\section*{Static density response from a cosine perturbation: an exact four-site ring at $T=T_F$}

\subsection*{1. General statement at finite temperature}

\textbf{Conventions.} $N$ electrons on a neutralising background, volume $\mathcal V$, density $n=N/\mathcal V$, temperature $T$, $\beta=1/k_BT$. The unperturbed system is homogeneous. The pair interaction has Fourier transform $w_q$; for the three-dimensional gas in Hartree atomic units $w_q=4\pi/q^2$. Apply
\begin{equation}
v(\mathbf r)=2v_q\cos(\mathbf q\cdot\mathbf r),\qquad
n(\mathbf r)=n+2\eta\cos(\mathbf q\cdot\mathbf r)+\dots,\qquad
\eta=\chi(q)\,v_q+O(v_q^3).
\label{def}
\end{equation}
The dots are other harmonics. With this sign, $\chi<0$ when density moves towards low potential.

\textbf{Free energy.} At $T>0$ the quantity whose curvature is the static response is the Helmholtz free energy $F$, taken at fixed $N$ and $T$. Since $\partial F/\partial v_q=\langle\partial H/\partial v_q\rangle$,
\begin{equation}
\frac{\partial F}{\partial v_q}=\int 2\cos(\mathbf q\cdot\mathbf r)\,n(\mathbf r)\,d\mathbf r
=2\mathcal V\eta .
\label{hf}
\end{equation}
A translation by half a wavelength reverses the cosine, so $F$ is even in $v_q$. For $F$ analytic at $v_q=0$, integration gives
\begin{equation}
\frac{F(v_q)}{N}=\frac{F(0)}{N}+\frac{\chi(q)}{n}\,v_q^2+O(v_q^4).
\label{F}
\end{equation}
At $T=0$, $F$ becomes the ground-state energy $E$.

\textbf{Thermal energy.} From $\langle H\rangle=\partial(\beta F)/\partial\beta$, the coefficient of $v_q^2$ in $\langle H\rangle/\mathcal V$ is
\begin{equation}
\chi_E=\chi-T\,\frac{\partial\chi}{\partial T}.
\label{chiE}
\end{equation}
A fit to the energy estimator thus yields $\chi_E$. A path-integral run obtains $\chi$ from the density amplitude $\eta$ in \eqref{def}, or from $F$ by integrating \eqref{hf} over $v_q$.

\textbf{Local field factor.} Let $\chi_0$ be the response without interaction at the same $n$ and $T$. Define $G$ by
\begin{equation}
\frac1\chi=\frac1{\chi_0}-w_q\,(1-G)
\quad\Longleftrightarrow\quad
G=1+\frac1{w_q}\left(\frac1\chi-\frac1{\chi_0}\right).
\label{G}
\end{equation}

\textbf{Small $q$.} Change the variable from $v_q$ to $\eta$:
\begin{equation}
\varphi(\eta)=\frac{F}{\mathcal V}-2v_q\eta=\varphi(0)-\frac{\eta^2}{\chi}+O(\eta^4).
\end{equation}
Without interaction the quadratic term is $-\eta^2/\chi_0$. The Hartree term is $w_q\eta^2$. Subtracting both leaves the exchange-correlation part
\begin{equation}
\varphi_{xc}(\eta)-\varphi_{xc}(0)=-w_q\,G(q)\,\eta^2+O(\eta^4).
\label{stiff}
\end{equation}
Let $a_{xc}(n,T)$ be the exchange-correlation free energy per electron. Premise: for $q\to0$, $\varphi_{xc}$ tends to the spatial mean of $n a_{xc}$ evaluated at the local density. Because the mean of $(2\eta\cos)^2/2$ is $\eta^2$,
\begin{equation}
G(q)\;\to\;-\frac1{w_q}\,\frac{\partial^2(n a_{xc})}{\partial n^2}\bigg|_T
=-\frac{q^2}{4\pi}\,\frac{\partial^2(n a_{xc})}{\partial n^2}\bigg|_T .
\label{csr}
\end{equation}
This is the compressibility sum rule. At $T=0$, $a_{xc}=\varepsilon_{xc}$.

\subsection*{2. The smallest ring}

On a ring of $L$ sites, $\mathcal V$ becomes $L$ and $\mathbf r$ becomes $j=0,\dots,L-1$. Equation \eqref{F} needs two properties.
\begin{itemize}
\item $q\neq-q$ modulo $2\pi$, so that the mean of $\cos^2qj$ is $1/2$. Two sites with $q=\pi$ fail: the mean is 1.
\item A translation that reverses $\cos qj$. Three sites with $q=2\pi/3$ fail: the values $1,-\tfrac12,-\tfrac12$ are not reversed by any shift.
\end{itemize}
Four sites with $q=\pi/2$ have both. The site potentials are $2v_q,\,0,\,-2v_q,\,0$. One electron has no partner to interact with, so take $N=2$, both of the same spin.

Keep one Fourier pair of the interaction, $w_{\pm\pi/2}=u$, and set the others to zero. With $\hat\rho_q=\sum_j e^{-iqj}\hat n_j$,
\begin{equation}
H=-t\sum_j\left(c^\dagger_{j+1}c_j+\text{h.c.}\right)
+\frac u4\left(\hat\rho_q\hat\rho_{-q}-2\right)
+2v_q(\hat n_0-\hat n_2).
\end{equation}
The $-2$ removes self-interaction. For neighbours $\hat\rho_q\hat\rho_{-q}=2$, for opposite sites it is 0. After adding the constant $u/2$, neighbours cost
\begin{equation}
J=u/2
\end{equation}
and opposite pairs cost nothing.

\textbf{Temperature.} The one-electron levels are $-2t,0,0,2t$. Two electrons of equal spin fill the lowest level and one of the levels at 0, so the Fermi energy, measured from the lowest level, is
\begin{equation}
g=2t=k_BT_F .
\end{equation}
The model stands for a warm electron gas in a doped semiconductor at $T=300$ K with $T_F=T$. Hence $g=k_BT=25.9$ meV. The interaction is assumed to be $u=20$ meV, so $J=10$ meV. All values for this ring belong to the model.

\subsection*{3. Reduction to three levels}

Write $|jk\rangle=c_j^\dagger c_k^\dagger|0\rangle$. The six pair states split into two blocks. The first is spanned by
\begin{equation}
|A\rangle=\frac{|01\rangle+|03\rangle}{\sqrt2},\qquad
|B\rangle=\frac{|12\rangle-|23\rangle}{\sqrt2},\qquad
|C\rangle=|02\rangle .
\end{equation}
The second uses the opposite relative signs and $|13\rangle$; after a change of sign of basis states it has the same matrix,
\begin{equation}
H_3=\begin{pmatrix}J+2v_q&0&-g/\sqrt2\\0&J-2v_q&-g/\sqrt2\\-g/\sqrt2&-g/\sqrt2&0\end{pmatrix}.
\end{equation}
Its eigenvalues obey
\begin{equation}
E\left[(E-J)^2-4v_q^2\right]=g^2(E-J).
\label{cubic}
\end{equation}
The cubic depends on $v_q^2$, as the translation argument requires. At $v_q=0$ the levels are $J$, $a$ and $-b$, with
\begin{equation}
a=\sqrt{g^2+\tfrac{J^2}4}+\tfrac J2,\qquad
b=\sqrt{g^2+\tfrac{J^2}4}-\tfrac J2,\qquad
ab=g^2,\quad a-b=J .
\end{equation}

\textbf{Level shifts.} Put $P(E)=(E-J)(E-a)(E+b)$. Then \eqref{cubic} reads $P(E)=4v_q^2E$, and to second order $\delta E=4v_q^2E/P'(E)$. The derivatives are
\begin{equation}
P'(J)=-ab,\qquad P'(a)=b(a+b),\qquad P'(-b)=a(a+b),
\end{equation}
so
\begin{equation}
\frac{\delta E_J}{4v_q^2}=-\frac{J}{ab},\qquad
\frac{\delta E_a}{4v_q^2}=\frac{a}{b(a+b)},\qquad
\frac{\delta E_{-b}}{4v_q^2}=-\frac{b}{a(a+b)} .
\end{equation}

\textbf{Response.} The double degeneracy cancels from the probabilities
\begin{equation}
p_E=\frac{e^{-\beta E}}{e^{\beta b}+e^{-\beta J}+e^{-\beta a}} .
\end{equation}
To order $v_q^2$, $F$ shifts by $\sum_E p_E\,\delta E$. Equation \eqref{F} says that this shift is $4\chi v_q^2$. Using $J/(ab)=(a/b-b/a)/(a+b)$,
\begin{equation}
\boxed{\;\chi=-\frac{1}{a+b}\left[\frac ba\,(p_{-b}-p_J)+\frac ab\,(p_J-p_a)\right]\;}
\label{chi}
\end{equation}

\textbf{No interaction.} For $u=0$ the cubic gives $E=0,\pm\sqrt{g^2+4v_q^2}$, and
\begin{equation}
F_0(v_q)=-k_BT\ln\left\{2+4\cosh\left(\beta\sqrt{g^2+4v_q^2}\right)\right\},\qquad
\chi_0=-\frac1g\,\frac{\sinh\beta g}{1+2\cosh\beta g}.
\label{chi0}
\end{equation}
Both responses are canonical, at $N=2$. At $T=T_F$, $\beta g=1$.

\subsection*{4. Numbers, and the fit}

The level energies are $-b=-21.3$ meV, $J=10$ meV and $a=31.3$ meV, with probabilities $0.700$, $0.208$ and $0.0913$. Then
\begin{align}
\chi_0&=-11.13\ \text{eV}^{-1},&
\chi&=-9.625\ \text{eV}^{-1},\\
1/\chi_0&=-89.89\ \text{meV},&
1/\chi&=-103.9\ \text{meV},
\end{align}
and from \eqref{G} with $w_q=u$,
\begin{equation}
G(\pi/2)=0.299 .
\end{equation}
Setting $G=0$ in \eqref{G} would give $\chi=-9.100$ eV$^{-1}$, which is smaller in magnitude than the exact $\chi$ of the ring.

Now treat the ring as a simulation would. Diagonalise at finite $v_q$ and form the two ratios that tend to $\chi$:

\begin{center}
\begin{tabular}{ccc}
$v_q$ (meV) & $[F(v_q)-F(0)]/(4v_q^2)$ (eV$^{-1}$) & $\eta/v_q$ (eV$^{-1}$)\\ \hline
1 & $-9.62184$ & $-9.61914$\\
2 & $-9.61376$ & $-9.60300$\\
4 & $-9.58168$ & $-9.53915$
\end{tabular}
\end{center}

Here $\eta=\langle\hat n_0-\hat n_2\rangle/4$. Going from the first row to the second multiplies the deviation of the free-energy ratio from \eqref{chi} by $3.99$; a fourth-order term in $F$ gives 4. Eliminating that term between the two rows yields
\begin{equation}
\frac{4\chi_{\text{row 1}}-\chi_{\text{row 2}}}{3}=-9.62453\ \text{eV}^{-1},
\end{equation}
against $-9.62454$ eV$^{-1}$ from the closed form.

\textbf{Energy in place of free energy.} Differentiating \eqref{chi} at fixed $t$ and $u$, equation \eqref{chiE} gives $\chi_E=-15.26$ eV$^{-1}$, that is $\chi_E/\chi=1.59$. Inserted in \eqref{G} as if it were $\chi$, it would give $G=2.22$ in place of $0.299$.

\subsection*{5. Weak interaction}

Let $s=\beta g$ and $z_0=1+2\cosh s$. To first order in $J$, $a=g+J/2$ and $b=g-J/2$. Subtracting $J/2$ from all levels leaves $\pm g$ and $J/2$. Hence the normalising sum is $z_0-\beta J/2$, and \eqref{chi} becomes
\begin{equation}
\chi=\chi_0\left[1+\frac{\beta J}{2z_0}-\frac Jg\tanh\frac s2\right].
\end{equation}
Insert the inverse in \eqref{G}, with $1/\chi_0=-gz_0/\sinh s$ and $u=2J$:
\begin{equation}
\lim_{u\to0}G=1-\frac{z_0\tanh(s/2)-s/2}{2\sinh s}.
\label{weak}
\end{equation}
At $T=T_F$ this is $0.409$. For $s\to0$, $z_0\to3$ and the limit is $1/2$. The factor $G$ therefore stays finite as the interaction vanishes: both $1/\chi-1/\chi_0$ and $w_q$ are linear in $u$.

\subsection*{6. The sum rule on four sites}

The ring above has a fixed $q=\pi/2$. It realises \eqref{stiff}, in which $-uG$ is the exchange-correlation stiffness against that one cosine. The step from \eqref{stiff} to \eqref{csr} needs a free energy that is local in the density. A second four-site model has this property at $q=\pi/2$: no hopping, two spin states, and a repulsion $U\hat n_{j\uparrow}\hat n_{j\downarrow}$ on each site. Each site exchanges electrons with a reservoir at chemical potential $\mu$, and the grand potential takes the place of $F$.

The repulsion equals $\tfrac U2\hat n_j(\hat n_j-1)$, so $w_q=U$ for every $q$. With $z=e^{\beta\mu}$ and $\lambda=e^{-\beta U}$, the mean occupation of a site is
\begin{equation}
n=\frac{2z+2\lambda z^2}{1+2z+\lambda z^2},
\qquad
z(n)=\frac{n-1+\sqrt{(1-n)^2+n(2-n)\lambda}}{(2-n)\lambda}.
\end{equation}
Let $f(n,T)$ be the free energy per site, so that $\partial f/\partial n=\mu=k_BT\ln z(n)$. Each site responds to its own potential, and
\begin{equation}
\chi=-\frac{\partial n}{\partial\mu}=-\left(\frac{\partial^2f}{\partial n^2}\right)^{-1}.
\end{equation}
At $n=1$ the derivative of the square root vanishes, which leaves
\begin{equation}
\frac{\partial^2f}{\partial n^2}=k_BT\left(1+e^{\beta U/2}\right),\qquad
\frac{\partial^2f_0}{\partial n^2}=2k_BT .
\end{equation}
With $f_{xc}=f-f_0-Un^2/2$,
\begin{equation}
-\frac1U\frac{\partial^2f_{xc}}{\partial n^2}
=1-\frac{e^{\beta U/2}-1}{\beta U}
=1+\frac1U\left(\frac1\chi-\frac1{\chi_0}\right)=G .
\label{atomic}
\end{equation}
The first expression is the sum rule, the third is the definition of $G$. For an assumed $U=20$ meV at $T=300$ K, $G=0.390$.

The local field factor $G(\pi/2)$ is plotted against the interaction $w_q$, which is $u$ for the hopping ring and $U$ for the independent sites, at $T=300$ K with $T_F=T$ and $N=2$ for the ring and $n=1$ for the sites. Both curves fall as the interaction grows and pass through zero, and the ring has the smaller $G$ throughout the range shown.

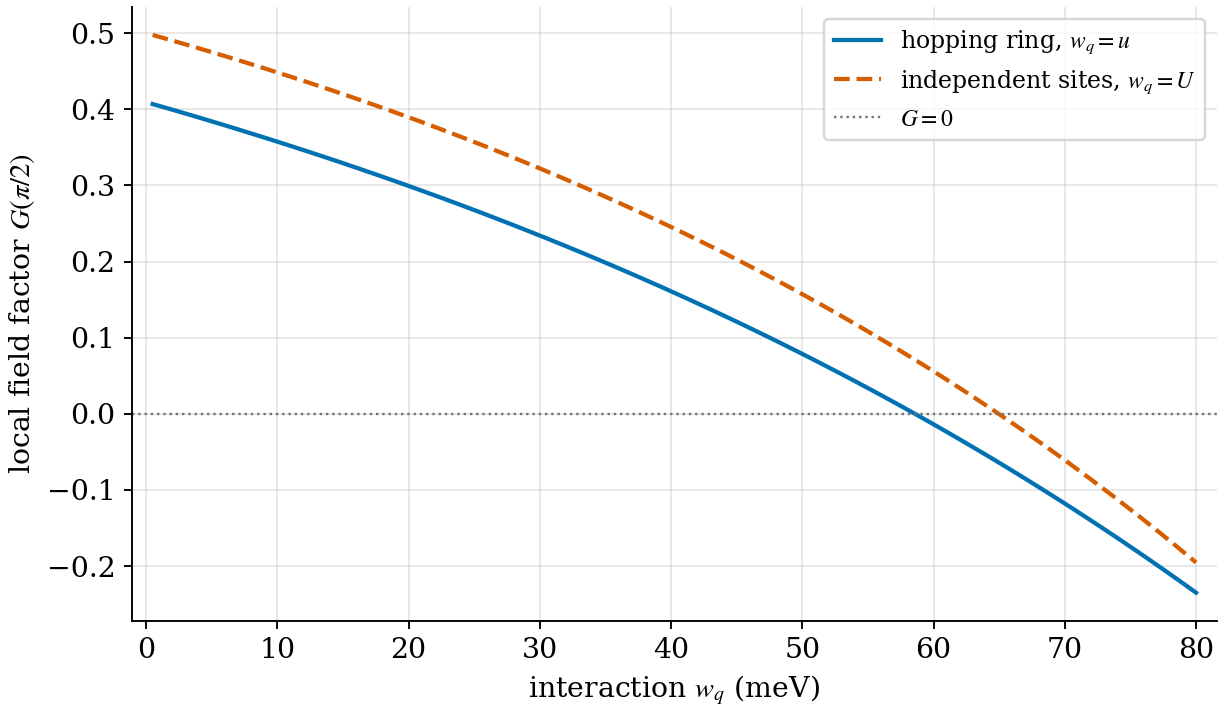

\subsection*{7. Comparison}

\begin{center}
\begin{tabular}{lll}
General statement & Hopping ring & Independent sites\\ \hline
$\mathcal V$, $N$ & $4$, $2$ & $4$, mean $4$\\
$w_q=4\pi/q^2$ & $u$ & $U$\\
$F$ shift $=\mathcal V\chi v_q^2$ & $4\chi v_q^2$ & $4\chi v_q^2$ (grand potential)\\
$G$ from $1/\chi-1/\chi_0$ & $0.299$ & $0.390$\\
$\varphi_{xc}$ stiffness $=-w_qG$ & at $q=\pi/2$ & at $q=\pi/2$\\
sum rule \eqref{csr} & no $q\to0$ sequence & holds at $q=\pi/2$
\end{tabular}
\end{center}

\subsection*{8. Exercises}

\begin{enumerate}
\item \emph{Ground state of the hopping ring.} Keep $g$ and $u$ and let $T\to0$. Then $p_{-b}\to1$, and
\begin{equation}
\frac1\chi=-\frac ab(a+b),\qquad \frac1{\chi_0}=-2g,\qquad
G=1+\frac{2g-(a/b)(a+b)}{u}=-0.282.
\end{equation}

\item \emph{Two sites.} One electron, bond $-t$, potentials $\pm2v_q$. The ground energy is $-\sqrt{t^2+4v_q^2}$, with quadratic term $-2v_q^2/t$. The density amplitude gives $\chi=-1/(2t)$. The shift is therefore $4\chi v_q^2=2L\chi v_q^2$, twice the form \eqref{F}, because the mean of $\cos^2\pi j$ is 1.

\item \emph{Sign of $G$ for independent sites.} By \eqref{atomic}, $G=0$ when $e^x-1=2x$ with $x=\beta U/2$. The positive root is $x=1.256$, so $U=65.0$ meV at $T=300$ K.
\end{enumerate}